# Oxide thickness for a 20 V gate at 225 °C

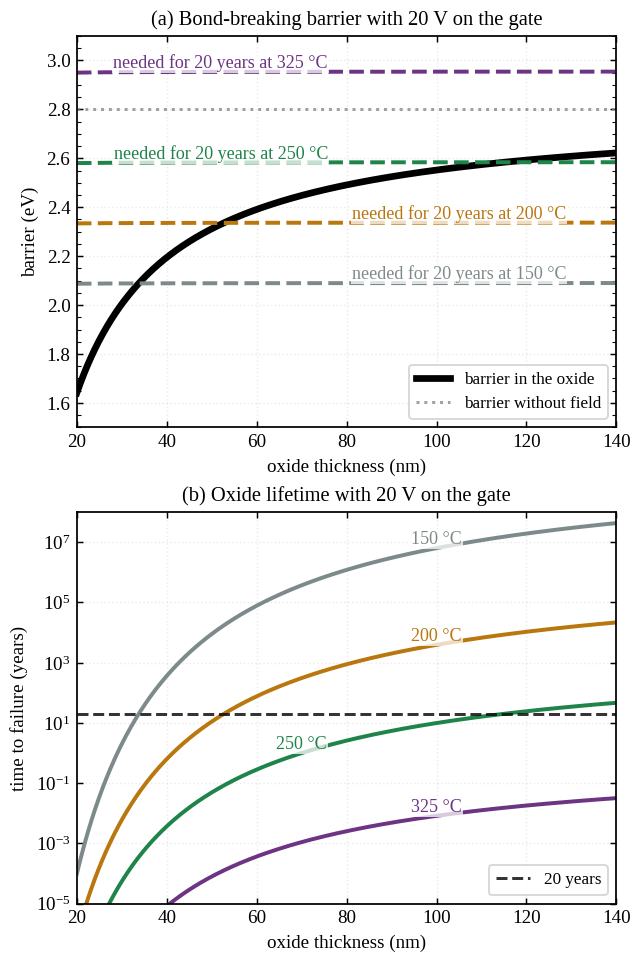

A silicon carbide transistor is to run for 20 years at 225 °C with 20 V on its gate. How thick should the silicon dioxide under the gate be? No curve is drawn for 225 °C, but panel (a) holds enough to find the thickness.

The model behind the curves treats failure as the slow, heat-driven breaking of polar bonds, all aligned with the field. The oxide fails when one bond in a thousand has broken. The field lowers the barrier to breaking, and at fixed voltage a thicker oxide has a weaker field.

**The barrier required.** For a fixed lifetime, the required barrier is almost exactly proportional to absolute temperature. That is why the grey, orange and green dashed lines, 50 °C apart, are evenly spaced. The line for 225 °C therefore belongs midway between orange and green. Read those two heights and average them: the result is 2.46 eV, good to about 0.01 eV.

**The thickness that provides it.** Follow the black curve up to 2.46 eV and drop to the axis, at about 73 nm. Between 60 and 80 nm the curve climbs by roughly 0.10 eV, or 0.005 eV per nanometre. Allowing 0.015 eV for reading both the target and the curve gives

$$
d \approx 73 \pm 3\ \text{nm}.
$$

The averaging has to be done in energy, because thickness doesn't follow temperature evenly. Compare where the black curve meets the grey, orange and green lines: the second 50 °C step costs more than three times as much oxide as the first.

Panel (b) offers a check. At 73 nm, the 20-year line should pass roughly midway between the orange and green curves on the logarithmic scale, and it does.

**What a rounder number buys.** At 80 nm the black curve stands at 2.49 eV, 0.03 eV above the requirement. The thermal energy $k_BT$ at 225 °C is 0.043 eV, so the lifetime grows by a factor of about

$$
e^{0.03/0.043} \approx 2 .
$$

Seven extra nanometres thus turn 20 years into about 40. The price is a gate capacitance lower by about 9%, since capacitance goes as $1/d$, and with it a weaker hold on the channel at the same voltage.

**How far the model can be trusted.** The reading error is the small one. The zero-field barrier, the dotted line at 2.8 eV, is a rough input. At 73 nm the field takes away $2.80-2.46=0.34$ eV, and this loss is nearly proportional to the field, hence to $1/d$. If the true zero-field barrier were 2.7 eV, only 0.24 eV could be given up, and the thickness would have to be

$$
73\ \text{nm}\times\frac{0.34}{0.24}\approx 103\ \text{nm}.
$$

An error of 0.1 eV in one material constant moves the answer by 30 nm, ten times the reading error. The charge assigned to the bond is also a high choice, and damage by electron current, trapped charge and thin spots is left out. The thickness is therefore a starting point for test samples, not a device rating.

**Where thickness stops helping.** Even an extremely thick oxide can't lift the black curve above the dotted line. That line lies about 0.6 of the way from the green dashed line to the purple one, which are 75 °C apart. The limit is therefore near $250+0.6\times75=295$ °C, within a few degrees of reading error. Above it, no thickness gives 20 years in this model, and lowering the gate voltage doesn't help either, because the barrier is already too low without any field.

**Choice.** For 225 °C, start with 80 nm, and include samples near 100 nm to cover a zero-field barrier 0.1 eV lower than assumed. For a target above about 295 °C, change the required lifetime, the cooling or the dielectric instead.